# Effective stressed length under a decaying gate-edge field

A strip of AlGaN barrier beside a gate carries its highest field at the gate edge. If the field decays exponentially along the strip, the whole strip has the same failure statistics as a much shorter piece held uniformly at the edge field. For a strip of fixed length and large $\beta\gamma E_0$, that piece has length

$$L_\text{eff}\simeq\frac{\lambda}{\beta\gamma E_0}.$$

Here $\beta$ is the Weibull slope, $\gamma$ the field acceleration coefficient, $E_0$ the edge field and $\lambda$ the decay length. This page derives the result twice and gives bounds on its error.

## Model and definition

The gate has no field plate. The coordinate $x$ runs from the gate edge at $x=0$ towards the drain, and the strip ends at $x=L$. The field magnitude in the barrier is constant in time and is modelled as

$$E(x)=E_0\,e^{-x/\lambda},\qquad 0\le x\le L.$$

Take a reference piece of length $\ell_r$, with the same gate width as the strip. Under a uniform field $E$ it survives to time $t$ with probability

$$S_r(t)=\exp\!\left[-\left(\frac{t}{\eta(E)}\right)^{\beta}\right],\qquad \eta(E)=\eta_0\,e^{-\gamma E}.$$

The slope $\beta$ does not depend on the field. Pieces fail independently, and the strip fails when its first piece fails. Survival probabilities therefore multiply, and their negative logarithms add in proportion to length:

$$-\ln S(t)=\int_0^L\frac{dx}{\ell_r}\left(\frac{t}{\eta(E(x))}\right)^{\beta}.$$

A piece of length $L_\text{eff}$ held uniformly at $E_0$ has $-\ln S=(L_\text{eff}/\ell_r)\,(t/\eta(E_0))^\beta$. Equating the two expressions cancels $t$ and $\ell_r$, which defines the effective length:

$$L_\text{eff}=\int_0^L\left(\frac{\eta(E_0)}{\eta(E(x))}\right)^{\beta}dx=\int_0^L e^{-\beta\gamma[E_0-E(x)]}\,dx.$$

Three dimensionless quantities simplify the work:

$$a=\beta\gamma E_0,\qquad \ell=\frac{L}{\lambda},\qquad s=\frac{x}{\lambda}.$$

Then $L_\text{eff}=\lambda J$, with

$$J=\int_0^{\ell}\exp\!\left[-a\left(1-e^{-s}\right)\right]ds.$$

The claim to prove is that $aJ\to1$ when $a\to\infty$ at fixed $\ell>0$.

## Route 1: integrate over the field drop

**Change the variable.** Use the fractional field drop $\tau=1-e^{-s}$ as the coordinate. Then $ds=d\tau/(1-\tau)$, and the far end of the strip lies at $T=1-e^{-\ell}<1$. The integral becomes

$$J=\int_0^T\frac{e^{-a\tau}}{1-\tau}\,d\tau.$$

**Bound it from below.** Since $1/(1-\tau)\ge1$,

$$J\ge\int_0^T e^{-a\tau}\,d\tau=\frac{1-e^{-aT}}{a}.$$

**Bound it from above.** Split the strip at $\tau=1/2$, where the field has fallen to half its edge value. Nearer the gate,

$$\frac{1}{1-\tau}=1+\frac{\tau}{1-\tau}\le1+2\tau.$$

This part contributes at most

$$\int_0^\infty(1+2\tau)\,e^{-a\tau}\,d\tau=\frac1a+\frac{2}{a^2}.$$

Beyond the half-field point, $e^{-a\tau}\le e^{-a/2}$. The remaining integral of $d\tau/(1-\tau)$ is the remaining length in units of $\lambda$, which is at most $\ell$. If the strip ends before the half-field point, this second part is absent and the bound still holds. Hence

$$\frac{1-e^{-aT}}{a}\le J\le\frac1a+\frac{2}{a^2}+\ell\,e^{-a/2}.$$

**Take the limit.** Multiplying by $a$ gives

$$1-e^{-aT}\le aJ\le1+\frac2a+a\ell\,e^{-a/2}.$$

At fixed $\ell>0$, $T$ is a fixed positive number, so both sides tend to 1 as $a\to\infty$. Therefore $J\simeq1/a$ and $L_\text{eff}\simeq\lambda/(\beta\gamma E_0)$.

## Route 2: expand in powers of the field

**Expand and integrate.** This route leaves the position variable in place and expands the field-dependent exponential:

$$J=e^{-a}\int_0^\ell\sum_{n=0}^{\infty}\frac{a^n e^{-ns}}{n!}\,ds.$$

The series converges uniformly on the finite strip, so it can be integrated term by term. The $n=0$ term gives $\ell$. Each later term contains $\int_0^\ell e^{-ns}ds=(1-q^n)/n$, with $q=e^{-\ell}<1$. Thus

$$J=\ell e^{-a}+\sum_{n=1}^{\infty}p_n\,\frac{1-q^n}{n},\qquad p_n=\frac{e^{-a}a^n}{n!}.$$

The $p_n$ are Poisson weights with mean $a$. The integral has become an average of $1/n$ with two end corrections.

**Evaluate two nearby averages.** Shifting the summation index gives closed forms:

$$\sum_{n=0}^{\infty}\frac{p_n}{n+1}=\frac{e^{-a}}{a}\sum_{n=0}^{\infty}\frac{a^{n+1}}{(n+1)!}=\frac{1-e^{-a}}{a},$$

$$\sum_{n=0}^{\infty}\frac{p_n}{(n+1)(n+2)}=\frac{1-(1+a)e^{-a}}{a^2}\le\frac1{a^2}.$$

**Bound the average of $1/n$.** For $n\ge1$,

$$\frac1{n+1}\le\frac1n=\frac1{n+1}+\frac1{n(n+1)}\le\frac1{n+1}+\frac{3}{(n+1)(n+2)},$$

where the last step uses $(n+2)/n\le3$. Averaging, and removing the $n=0$ term $e^{-a}$ from the lower bound, gives

$$\frac{1-e^{-a}}{a}-e^{-a}\le\sum_{n=1}^{\infty}\frac{p_n}{n}\le\frac1a+\frac3{a^2}.$$

**Bound the far-end correction.** The terms containing $q^n$ satisfy

$$0\le\sum_{n=1}^{\infty}\frac{p_nq^n}{n}\le\sum_{n=0}^{\infty}p_nq^n=e^{-a(1-q)}.$$

**Take the limit.** Collecting the pieces,

$$\frac{1-e^{-a}}{a}+(\ell-1)e^{-a}-e^{-a(1-q)}\le J\le\frac1a+\frac3{a^2}+\ell e^{-a}.$$

After multiplication by $a$, both sides tend to 1 as $a\to\infty$ at fixed $\ell>0$. Again $L_\text{eff}\simeq\lambda/(\beta\gamma E_0)$.

## What each route assumes

Both routes use the weakest-link model: independent pieces, one slope $\beta$, a time-independent field and first-piece failure. They differ in what they require of the low-field part of the strip.

**Route 1** needs the exponential field and the exponential lifetime law down to half the edge field. Suppose the strip extends past the half-field point. Beyond that point, the upper bound needs nothing more than $\eta\ge\eta(E_0/2)$. Both the field profile and the lifetime law may change there, provided this inequality holds. The near part alone then supplies the lower bound $(1-e^{-a/2})/a$, so the limit survives.

**Route 2** uses both exponential laws along the entire strip. The field profile produces the factors $1/n$, and the lifetime law produces the weights $p_n$. In return, its series for $J$ is an identity for every $a>0$ and finite $\ell>0$. It also isolates the term $\ell e^{-a}$, which is the failure contribution the strip would have at zero field.

### Why the strip length matters

Combining the lower bound of Route 1 with the upper bound of Route 2 gives

$$-e^{-aT}\le aJ-1\le\frac3a+a\ell e^{-a}.$$

The approximation is therefore justified when $a\gg1$, $a(1-e^{-\ell})\gg1$ and $a\ell e^{-a}\ll1$. The last two conditions limit the strip length from both sides:

- **Too short:** the integrand of $J$ never exceeds 1, so $L_\text{eff}\le L$. The simple formula violates this if $L<\lambda/a$.
- **Too long:** the integrand is at least $e^{-a}$, so $L_\text{eff}\ge Le^{-a}$. At fixed $a$, the effective length diverges as $L\to\infty$, because $\eta(0)=\eta_0$ is finite.

## Worked model strip

Take a model strip with these assumed parameters: $\beta=$ 1.5, $\gamma=$ 50 nm/V, $\lambda=$ 100 nm and $L=$ 1000 nm. The edge fields in the table are also assumed. The column $L_\text{eff}$ comes from numerical integration of $J$, and the last two columns are the upper bounds on $aJ$.

| $E_0$ (V/nm) | $a$ | $\lambda/a$ (nm) | $L_\text{eff}$ (nm) | $aJ$ | Route 1 bound | Route 2 bound |
|---|---|---|---|---|---|---|
| 0.2 | 15 | 6.67 | 7.19 | 1.078 | 1.216 | 1.200 |
| 0.3 | 22.5 | 4.44 | 4.66 | 1.049 | 1.092 | 1.133 |
| 0.4 | 30 | 3.33 | 3.45 | 1.036 | 1.067 | 1.100 |

At the lowest field in the table, Route 2 gives the tighter upper bound. At the highest field, Route 1 does.

The effective length $L_\text{eff}$ is plotted against the edge field $E_0$ for the model strip and for a strip of only 10 nm, together with the approximation $\lambda/(\beta\gamma E_0)$, at fixed $\beta=$ 1.5, $\gamma=$ 50 nm/V and $\lambda=$ 100 nm. At low field the approximation fails in opposite directions: it is too small for the long strip and exceeds the whole length of the short one. Both curves approach it as the field rises, the long strip from above and the short one from below.

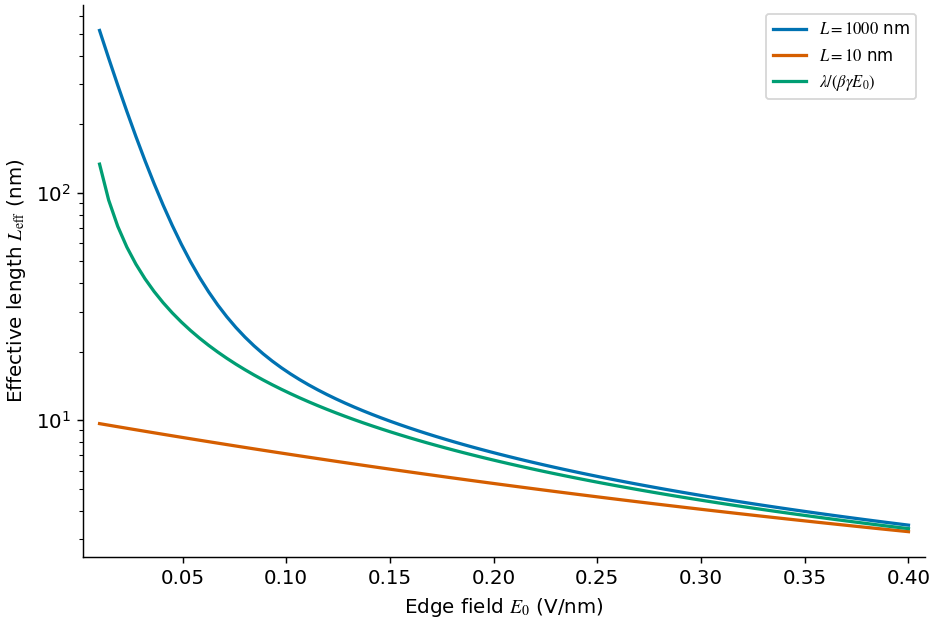

## Consequences for lifetime

**Scale time.** The strip remains Weibull-distributed with slope $\beta$. Its scale time is

$$\eta_s=\eta(E_0)\left(\frac{\ell_r}{L_\text{eff}}\right)^{1/\beta}.$$

Treating all of $L$ as stressed at $E_0$ would replace $L_\text{eff}$ by $L$. The predicted scale time would then be too short by the factor $(L/L_\text{eff})^{1/\beta}$. For the model strip at 0.4 V/nm, this factor is 43.8.

**Apparent field acceleration.** Let $E_0$ vary while $\beta$, $\gamma$, $\lambda$ and $L$ stay fixed. Since $da/dE_0=\beta\gamma$,

$$\gamma_\text{app}=-\frac{d\ln\eta_s}{dE_0}=\gamma\left(1+\frac1J\frac{dJ}{da}\right).$$

Differentiating the Route 1 integral and writing $\tau/(1-\tau)=1/(1-\tau)-1$ gives

$$\frac{dJ}{da}=-\int_0^T\frac{\tau e^{-a\tau}}{1-\tau}\,d\tau=-J+\frac{1-e^{-aT}}{a}.$$

Therefore

$$\gamma_\text{app}=\gamma\,\frac{1-e^{-aT}}{aJ}<\gamma.$$

The inequality follows because $1/(1-\tau)>1$ for $\tau>0$. Raising $E_0$ shortens the local scale time, but it also shrinks the effective length. At 0.4 V/nm the model gives $\gamma_\text{app}/\gamma=$ 0.965. To recover the local coefficient $\gamma$ from strip lifetimes in this model, divide the measured slope $\gamma_\text{app}$ by this ratio.